Harrison's d-state radius and the d⁻⁵ law of d–d hopping

1. Premises and conventions

I want the hopping integrals between d orbitals on two atoms of a transition metal as functions of their distance d, and from them the width of the d band. I treat one electron of mass m_e, without spin–orbit coupling, in a crystal of identical atoms.

P1. The potential has muffin-tin form: H = T + Σ_i v_i, with T = −(ħ²/2m_e)∇². Each v_i is the same real, bounded, spherical well v(r), centred on atom i and vanishing beyond a radius s. The spheres do not overlap, so d ≥ 2s. The flat potential between them is my zero of energy.

P2. A single well has a d level at this zero of energy. Its normalised orbitals are ψ_m = R(r) Y_2m, with R real, and they obey (T + v)ψ_m = 0.

P3. The basis consists of these five orbitals on every atom, and I take its overlap matrix to be the unit matrix.

P4. In a matrix element of H between atoms i and j, I drop every well that belongs to neither atom. This removes the three-centre terms and, for i = j, the crystal-field terms.

P5. For the band I keep the hopping to the z nearest neighbours of each atom, all at the same distance d.

P6. I represent the density of states by a rectangle with the same weight, centre and second moment as the band of P5.

The spherical harmonics Y_lm are orthonormal on the unit sphere. For a pair of atoms I use the same axes on both, with the polar axis pointing from atom 1 to atom 2. The coordinate along this axis is ζ, the distance from it is ρ, and the azimuth is φ. The couplings with |m| = 0, 1, 2 carry the labels σ, π, δ.

2. The tail of the orbital

By P2 the radial equation is

(ħ²/2m_e) [R″ + 2R′/r − 6R/r²] = v R.   (1)

Outside the sphere the right side vanishes. A trial power rⁿ gives n(n + 1) = 6, so n = 2 or n = −3. The growing solution cannot be normalised, which leaves

ψ_m = A r⁻³ Y_2m for r ≥ s.   (2)

This is the muffin-tin-orbital tail. I choose the overall sign of the orbital so that A > 0. The probability outside the sphere is the integral of A²r⁻⁴ from s to infinity, which equals A²/(3s³). It is finite, so a d state at zero energy can be normalised, and A² has the dimension of a volume.

3. One moment of the potential

Both matrix elements that I need will turn out to contain the integral

M = ∫₀ˢ v(r) R(r) r⁴ dr.

To evaluate it I multiply (1) by r⁴. The bracket becomes a total derivative:

r⁴R″ + 2r³R′ − 6r²R = (r⁴R′ − 2r³R)′.

At the origin R varies as r², so the lower limit contributes nothing. At r = s both R and R′ are continuous, because v is bounded, and I may take them from (2). Then r³R = A and r⁴R′ = −3r³R, so

M = −(5/2) ħ²A/m_e.   (3)

The tail amplitude A therefore fixes this moment, whatever the shape of the well.

4. The d-state radius

I now trade A for a length, defined through the coupling of the d orbital to a long plane wave. Let Ω = 4πr₀³/3 be the volume per atom, and let |k⟩ = Ω^(−1/2) exp(ik·r). The expansion in spherical Bessel functions j_l reads

exp(−ik·r) = 4π Σ_lm (−i)^l j_l(kr) Y_lm(k̂) Y*_lm(r̂).

Integration over angles against v ψ_m selects l = 2, for which (−i)² = −1:

⟨k|v|ψ_m⟩ = −4π Ω^(−1/2) Y_2m(k̂) ∫₀ˢ j₂(kr) v R r² dr.

As ks → 0, I may replace j₂(kr) by its leading term (kr)²/15. The integral becomes k²M/15, and (3) gives

⟨k|v|ψ_m⟩ → (2π/3) A Ω^(−1/2) (ħ²k²/m_e) Y_2m(k̂).   (4)

I define the d-state radius r_d by writing this limit as

⟨k|v|ψ_m⟩ → (ħ²k²/m_e) (r_d/r₀)^(3/2) Y_2m(k̂).   (5)

Equating the squared coefficients of (4) and (5) gives (4π²/9)A² · 3/(4πr₀³) = r_d³/r₀³. The radius r₀ cancels, and

r_d³ = πA²/3, or A² = 3r_d³/π.   (6)

Thus r_d is a property of the single well and does not depend on the spacing of the atoms. Definition (5) is the convention that sets the numerical factors in the hopping integrals below.

5. Reduction of the hopping integral

I put atom 1 at the origin and atom 2 at ζ = d. By P4 the hopping integral is

V_ddm = ⟨ψ_m(1)| T + v₁ + v₂ |ψ_m(2)⟩.

The operator is symmetric under rotation about the bond, so elements between different m vanish. By P2, (T + v₂)ψ_m(2) = 0, and I am left with

V_ddm = ⟨ψ_m(1)| v₁ |ψ_m(2)⟩.   (7)

The same argument makes the on-site elements zero. The integral (7) runs over sphere 1. By P1 this sphere lies outside sphere 2, so ψ_m(2) takes its tail form (2) throughout the region of integration.

6. The tail seen from the neighbouring atom

Let r₂ be the position measured from atom 2. The function r₂⁻³Y_2m(r̂₂) solves Laplace's equation in the ball r < d around atom 1, and it depends on the azimuth as exp(imφ). It therefore has an expansion in regular solid harmonics with the same m:

r₂⁻³ Y_2m(r̂₂) = Σ_l C_lm r^l Y_lm(r̂), with l ≥ |m|.   (8)

In (7) the orthogonality of the harmonics selects l = 2, so I need the coefficient C_2m. I take m ≥ 0; complex conjugation gives the same coefficient for −m.

A solid harmonic r^l Y_lm is ρ^m exp(imφ) times a polynomial in ζ and ρ², homogeneous of degree l − m in the lengths ζ and ρ. On the axis this polynomial reduces to N_lm ζ^(l−m), with a nonzero constant N_lm. I divide both sides of (8) by ρ^m exp(imφ) and let ρ → 0.

On the left I write r₂⁻³Y_2m as r₂²Y_2m/r₂⁵. On the axis inside the ball, the axial coordinate measured from atom 2 is ζ − d, and r₂ = d − ζ. The left side becomes

N_2m (ζ − d)^(2−m)/(d − ζ)⁵ = N_2m (−1)^m (d − ζ)^(−3−m).

The right side becomes the power series Σ_l C_lm N_lm ζ^(l−m), in which l = 2 supplies the power ζ^(2−m). With B(n, k) = n!/[k!(n − k)!], the binomial series is

(d − ζ)^(−p) = Σ_n B(p + n − 1, n) ζⁿ/d^(p+n).

I set p = 3 + m and n = 2 − m. Then p + n = 5 for every m, the constant N_2m cancels, and

C_2m = (−1)^m B(4, 2 − m)/d⁵.   (9)

For m = 0, 1, 2 this gives 6/d⁵, −4/d⁵ and 1/d⁵. Three powers of 1/d come from the decay of the tail, and two from extracting its l = 2 part about the other atom.

7. The hopping integrals

Inserting (2) and (8) into (7) and integrating over angles, I find

V_ddm = A C_2m ∫₀ˢ R v r² · r² dr = A C_2m M.

With (3) and (9) this is

V_ddm = −(5/2) (−1)^m B(4, 2 − m) ħ²A²/(m_e d⁵).

Finally I eliminate A² by (6):

V_ddm = η_m ħ²r_d³/(m_e d⁵), with η_m = −(15/2π) (−1)^m B(4, 2 − m).   (10)

Here 15/2π stands for 15/(2π). Written out, the coefficients are

η_σ = −45/π,  η_π = 30/π,  η_δ = −15/(2π).

Under P1 to P4 the three couplings stand in the ratio σ : π : δ = −6 : 4 : −1 at every distance d ≥ 2s, and the well enters through the single length r_d.

8. The width of the band

For N atoms there are 5N orbitals. The nth moment of the density of states, normalised to unit weight, is μ_n = Tr(Hⁿ)/(5N). The on-site elements vanish, so μ₁ = 0 and the band is centred on zero. The second moment is

μ₂ = (1/5N) Σ_ij tr(H_ij H_ij†),

where H_ij is the 5 × 5 block that joins atoms i and j.

In axes aligned with the bond this block is diagonal, with V_ddσ once and V_ddπ and V_ddδ twice each. Turning to common crystal axes transforms it by a unitary matrix, which leaves the trace unchanged. Every bond therefore contributes the same amount, whatever its direction, and P5 gives

μ₂ = (z/5) (V_ddσ² + 2V_ddπ² + 2V_ddδ²).

I abbreviate E₀ = ħ²r_d³/(m_e d⁵). Since 6² + 2·4² + 2·1² = 70, equation (10) yields

μ₂ = 14 z [15/(2π)]² E₀².   (11)

The rectangle of P6 has height 1/W between −W/2 and W/2. Its second moment is the integral of E²/W over this interval, which is W²/12. Equating it to (11), and using 12 · 14 = 4 · 42, I obtain

W = (15√42/π) √z E₀ = 30.9 √z ħ²r_d³/(m_e d⁵).   (12)

Under P1 to P6 this is the width of the rectangular d band. It grows as the square root of the coordination number and, for a fixed well, falls as d⁻⁵.

9. Numerical illustration: a model hcp metal

I take a model contact metal of the hcp Zr kind, with ideal close packing and an assumed neighbour distance d = 3.2 Å. For the atom I assume a square well, v = −U inside an assumed radius s = 1.3 Å, which satisfies d > 2s. The numbers that follow belong to this model and are not properties of real zirconium.

Each atom has six neighbours at distance d in its own layer. Each of the two adjacent layers holds three more, at height √(2/3) d and lateral offset d/√3, hence also at distance d. So z = 12.

Inside the well R is proportional to j₂(Kr), with U = ħ²K²/(2m_e). Matching to the tail (2) requires R′/R = −3/s at r = s. With x = Ks and the recurrence j₂′(x) + 3j₂(x)/x = j₁(x), this condition becomes j₁(x) = 0, that is, tan x = x. The lowest positive root is x = 4.493, so P2 sets the depth to U = 45.5 eV.

Continuity gives R = (A/s³) j₂(Kr)/j₂(x) inside the well. I normalise it with the standard integral

∫₀ˢ j₂(Kr)² r² dr = (s³/2) [j₂(x)² − j₁(x) j₃(x)].

Since j₁(x) = 0, the probability inside is A²/(2s³). Adding the probability outside, A²/(3s³), and setting the sum to one gives A² = 6s³/5. By (6),

r_d = (2π/5)^(1/3) s = 1.40 Å,

and the energy scale is E₀ = 62.7 meV. Equation (10) then gives

V_ddσ = −0.898 eV,
V_ddπ = 0.599 eV,
V_ddδ = −0.150 eV.

As a check I integrate (7) numerically over sphere 1, using the unexpanded tail of atom 2. I get −0.898 eV, 0.599 eV and −0.150 eV, in agreement with (10).

The hopping integrals V_ddm of (10) are plotted against d for this well, with r_d = 1.40 Å held fixed, starting from the distance 2s = 2.6 Å at which the spheres touch. All three fall in magnitude as d⁻⁵ and keep the ratio σ : π : δ = −6 : 4 : −1. The vertical line marks the spacing of the model, d = 3.2 Å.

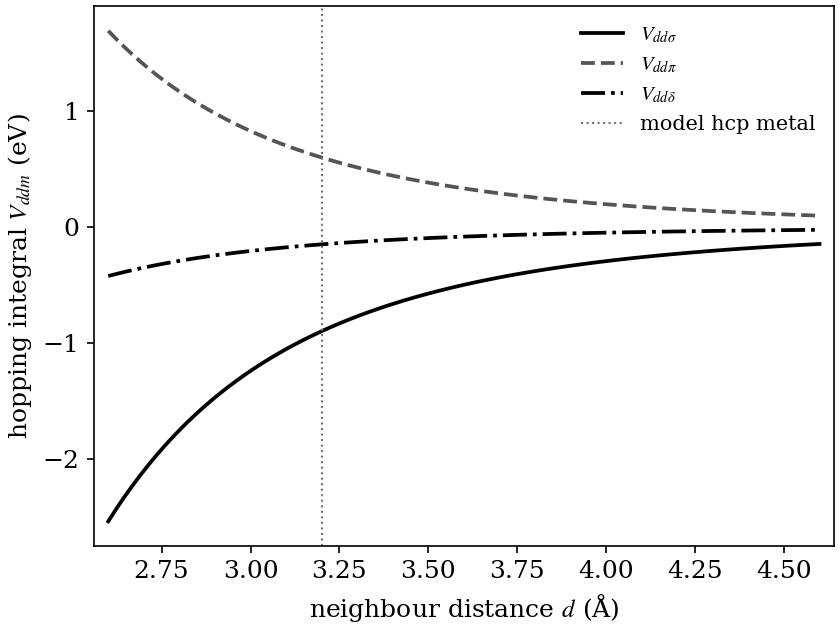

From (11) the root-mean-square width of the band is √μ₂ = 1.94 eV. From (12) the rectangular d band of the model has the width

W = 6.72 eV.

Shortening d by 1 % with the well held fixed increases this width by 5.15 %.